# How the g-factor of Si¹³⁺ responds to changes

## The starting point

One electron obeys the Dirac equation with a static central potential energy $V(r)$. The nucleus is fixed and spinless, radiative corrections are left out, and a uniform magnetic field $B$ along $z$ is treated to first order. The electron has charge $-e$ and mass $m$, and its energy $E$ includes $mc^2$. The Zeeman shift $g\mu_BBm_j$, with $\mu_B=e\hbar/2m$, defines $g$. The quantum number $\kappa$ is $-(l+1)$ for $j=l+\tfrac12$ and $l$ for $j=l-\tfrac12$.

A bound state has the upper component $P\,\Omega_\kappa/r$ and the lower component $iQ\,\Omega_{-\kappa}/r$. The spinor harmonics obey $(\boldsymbol\sigma\cdot\hat{\mathbf r})\Omega_\kappa=-\Omega_{-\kappa}$, and $\int(P^2+Q^2)\,dr=1$. The radial equations are

$$P'=-\frac{\kappa}{r}P+\frac{E-V+mc^2}{\hbar c}Q,\qquad Q'=\frac{\kappa}{r}Q-\frac{E-V-mc^2}{\hbar c}P.$$

The field adds $\tfrac12ecB(\mathbf r\times\boldsymbol\alpha)_z$, where the Dirac matrices $\boldsymbol\alpha$ couple the two components. The angular integral is

$$i\langle\Omega_\kappa|(\hat{\mathbf r}\times\boldsymbol\sigma)_z|\Omega_{-\kappa}\rangle=\langle\Omega_\kappa|\hat r_z\,\boldsymbol\sigma\cdot\hat{\mathbf r}-\sigma_z|\Omega_\kappa\rangle=\frac{\kappa m_j}{j(j+1)},$$

and the two equal cross terms give

$$g=\frac{\kappa}{j(j+1)}\,\frac{2mc}{\hbar}\int_0^\infty rPQ\,dr.$$

**Predict.** Does $V$ survive in the combination $PP'+QQ'$?

It cancels, together with $E$:

$$PP'+QQ'=-\frac{\kappa}{r}(P^2-Q^2)+\frac{2mc}{\hbar}PQ.$$

Multiply by $r$ and integrate. The left side gives $-\tfrac12$ by parts, and $\int(P^2-Q^2)\,dr$ is the expectation value of the Dirac matrix $\beta$. The Hamiltonian contains the mass in the term $\beta mc^2$, so the Hellmann–Feynman theorem, applied at fixed $V(r)$, yields

$$g=\frac{\kappa\,(2\kappa\langle\beta\rangle-1)}{2j(j+1)},\qquad\langle\beta\rangle=\frac{\partial E}{\partial(mc^2)}.\tag{1}$$

For a point nucleus, $V=-\xi\hbar c/r$ with $\xi=Z\alpha<1$, where $\alpha$ is the fine-structure constant. The Dirac–Coulomb levels are

$$\varepsilon\equiv\frac{E}{mc^2}=\left[1+\frac{\xi^2}{\left(n-|\kappa|+\sqrt{\kappa^2-\xi^2}\right)^2}\right]^{-1/2}.$$

Since $E$ is proportional to $m$, $\langle\beta\rangle=\varepsilon$, and (1) becomes Breit's formula:

$$g=\frac{\kappa\,(2\kappa\varepsilon-1)}{2j(j+1)}.\tag{2}$$

Setting $\varepsilon=1$ gives the Landé value $g_L=2\kappa/(2\kappa+1)$. The deficit below it is proportional to the binding energy $mc^2(1-\varepsilon)$:

$$\Delta\equiv g_L-g=\frac{\kappa^2}{j(j+1)}(1-\varepsilon).\tag{3}$$

For 1s, $\kappa=-1$ and $\varepsilon=\gamma=\sqrt{1-\xi^2}$, so

$$g=\tfrac23(1+2\gamma)=2-\tfrac23\xi^2-\tfrac16\xi^4-\dots$$

The reference case is Si¹³⁺ in 1s, with $Z$ = 14. It has $\xi$ = 0.1022, $g$ = 1.993024 and $\Delta$ = 0.006976.

## Change 1: raise the nuclear charge

**Predict.** Replace silicon by germanium, $Z$ = 32, keeping one electron. Does $g$ rise or fall? Does the deficit grow faster or more slowly than $Z^2$?

**Reasoning.** Stronger binding increases the deficit, so $g$ falls. For 1s,

$$\Delta=\frac43(1-\gamma)=\frac43\,\frac{\xi^2}{1+\gamma}.$$

The denominator shrinks as $Z$ rises, so the deficit grows faster than $Z^2$.

**Calculation.** Ge³¹⁺ has $g$ = 1.963138. Its deficit is 5.28 times that of Si¹³⁺, while the ratio of the squared charges is 5.22.

## Change 2: excite the electron to 2s

**Predict.** Return to silicon and put the electron in 2s. What fraction of the deficit remains?

**Reasoning.** With $\kappa$ unchanged, $\Delta$ follows the binding energy, which is $mc^2\xi^2/2n^2$ to lowest order in $\xi$. About a quarter remains, and $g$ rises toward 2.

**Calculation.** The level formula gives $\varepsilon_{2s}^2=(1+\gamma)/2$. Hence $1-\gamma=2(1-\varepsilon_{2s})(1+\varepsilon_{2s})$, and

$$\frac{\Delta_{2s}}{\Delta_{1s}}=\frac{1}{2(1+\varepsilon_{2s})}>\frac14.$$

The ratio is 0.2502, and $g$ = 1.998255.

## Change 3: change the angular state

**Predict.** The levels 2s and 2p₁/₂ have the same energy. Do they share $g$, or $\Delta$? Is the deficit of 2p₃/₂ larger or smaller than theirs?

**Reasoning.** Going from 2s to 2p₁/₂ turns $\kappa=-1$ into $\kappa=+1$. Equation (3) is even in $\kappa$, so the deficit stays the same. The Landé value drops from 2 to 2/3, so $g$ drops by 4/3.

For 2p₃/₂, $\kappa=-2$ and $g_L=4/3$. The prefactor in (3) falls from 4/3 to 16/15, a factor of 4/5. The binding is also weaker, because $\varepsilon^2=1-\xi^2/4$ exceeds $\varepsilon_{2s}^2=1-\xi^2/[2(1+\gamma)]$. The deficit is therefore less than 4/5 of that of 2s.

**Calculation.** Equation (2) gives $g$ = 0.664921 for 2p₁/₂ and $g$ = 1.331941 for 2p₃/₂. The deficit of 2p₃/₂ is 0.7979 times that of 2s.

The 1s curve climbs away from 2/3, where a pure $Z^2$ law would hold it, in this plot of the point-nucleus deficit (3) divided by $\xi^2$ against $Z$. The curve shared by 2s and 2p₁/₂ starts at a quarter of that value and also rises. The 2p₃/₂ curve starts lower by a further factor of 4/5 and stays almost flat, so its gap to 2s widens as the binding grows.

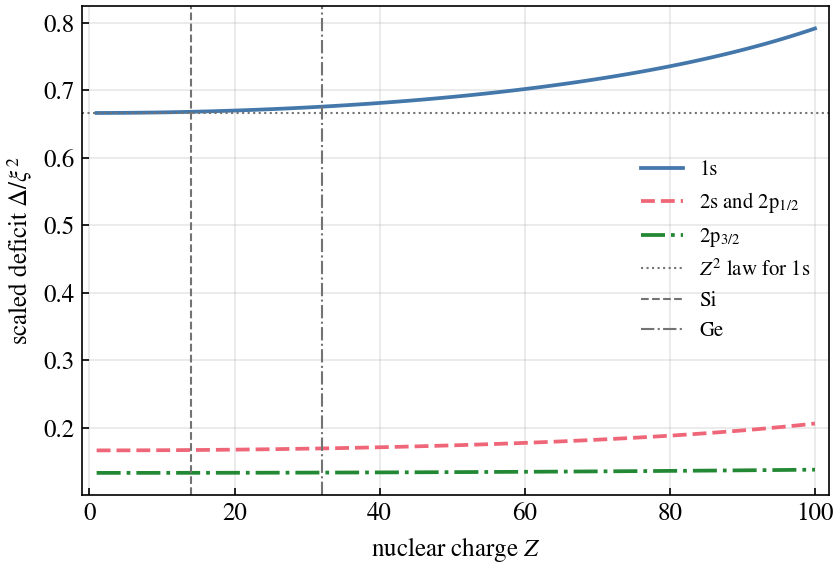

## Change 4: give the nucleus a size

Return to 1s and spread the nuclear charge uniformly through a model sphere of assumed radius $R$ = 4 fm. For $r<R$ the potential energy changes by

$$\delta V=\xi\hbar c\left[\frac1r-\frac{3R^2-r^2}{2R^3}\right]>0,$$

so the level rises by some $\delta E$.

**Predict.** Equation (2) suggests $\delta g=\tfrac43\,\delta E/mc^2$. Is the sign right? Is the size?

**Reasoning.** Equation (2) rested on $E\propto m$, which a fixed length $R$ breaks. Equation (1) still holds, and for $\kappa=-1$ it gives

$$\delta g=\frac43\,\frac{\partial\,\delta E}{\partial(mc^2)}.\tag{4}$$

The orbit's size scales as $1/m$, so in the nonrelativistic limit the density at the nucleus, and with it $\delta E$, scales as $m^3$. Thus $g$ rises, by about three times the suggested amount.

**Calculation.** For the point nucleus the radial equations are solved by $P\propto r^\gamma e^{-\lambda r}$ and $Q=-\xi P/(1+\gamma)$, with $\lambda=\xi mc/\hbar$. The normalised density is

$$P^2+Q^2=\frac{(2\lambda)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2\lambda r}.$$

Work to first order in $\delta V$ and to leading order in $2\lambda R$, which is 0.00212. The exponential is then replaced by 1 inside the nucleus, and integrating $\delta V$ over the density gives

$$\frac{\delta E}{mc^2}=\frac{3\xi^2(2\lambda R)^{2\gamma}}{\gamma(2\gamma+3)\,\Gamma(2\gamma+2)}.$$

Because $\lambda\propto m$, this shift scales as $\delta E\propto m^{2\gamma+1}$, and (4) becomes

$$\delta g=\frac43(2\gamma+1)\frac{\delta E}{mc^2}.$$

In this order the model has $\delta E$ = 2.6 meV and $\delta g$ = 2.0 × 10⁻⁸. The factor missed by (2) is $2\gamma+1$ = 2.99.

## Change 5: screen the nucleus

Restore the point nucleus and model a surrounding plasma by the static potential energy $V=-\xi\hbar c\,e^{-r/D}/r$, with an assumed screening length $D$ = 1 nm. The expansion parameter $1/(2\lambda D)$ is 0.00189.

**Predict.** The level rises by an amount proportional to $1/D$. Does $g$ change at that order?

**Reasoning.** Expand the change of the potential energy:

$$\delta V=\frac{\xi\hbar c}{D}-\frac{\xi\hbar c\,r}{2D^2}+\dots$$

The first term is a constant independent of $m$, so it drops out of (4). The second lowers the energy in proportion to $\langle r\rangle\propto1/m$. This negative contribution moves toward zero as $m$ grows, so $g$ rises, at order $1/D^2$.

**Calculation.** The 1s density gives $\langle r\rangle=(2\gamma+1)/2\lambda$. Through order $1/D^2$,

$$\delta E=\frac{\xi\hbar c}{D}-\frac{(2\gamma+1)\hbar^2}{4mD^2},\qquad\delta g=\frac{2\gamma+1}{3}\left(\frac{\hbar}{mcD}\right)^2.$$

The model has $\delta E$ = 20.1 eV and $\delta g$ = 1.49 × 10⁻⁷. Inserting this energy shift into (2) would overestimate the response by a factor of 350. Doubling $D$ halves the leading energy shift and divides $\delta g$ by four.

## The responses compared

| Change from Si¹³⁺ 1s | Change of $g$ | Cause |
|---|---|---|
| Nucleus replaced by Ge | −0.0299 | Stronger binding |
| Electron in 2s | +0.00523 | Weaker binding |
| Electron in 2p₁/₂ | −1.328 | Landé value 2/3, weaker binding |
| Electron in 2p₃/₂ | −0.661 | Landé value 4/3, smaller deficit |
| Model nucleus of radius 4 fm | +2.0 × 10⁻⁸ | $\delta E\propto m^{2\gamma+1}$ |
| Model screening length 1 nm | +1.5 × 10⁻⁷ | Term in $\delta E$ proportional to $-1/m$ |

The first four changes keep the point Coulomb potential, so the new $\kappa$ and energy fix $g$ through (2). The last two introduce a length, and by (4) each term of $\delta E$ that scales as $m^p$ contributes $\tfrac43p$ times its value in units of $mc^2$.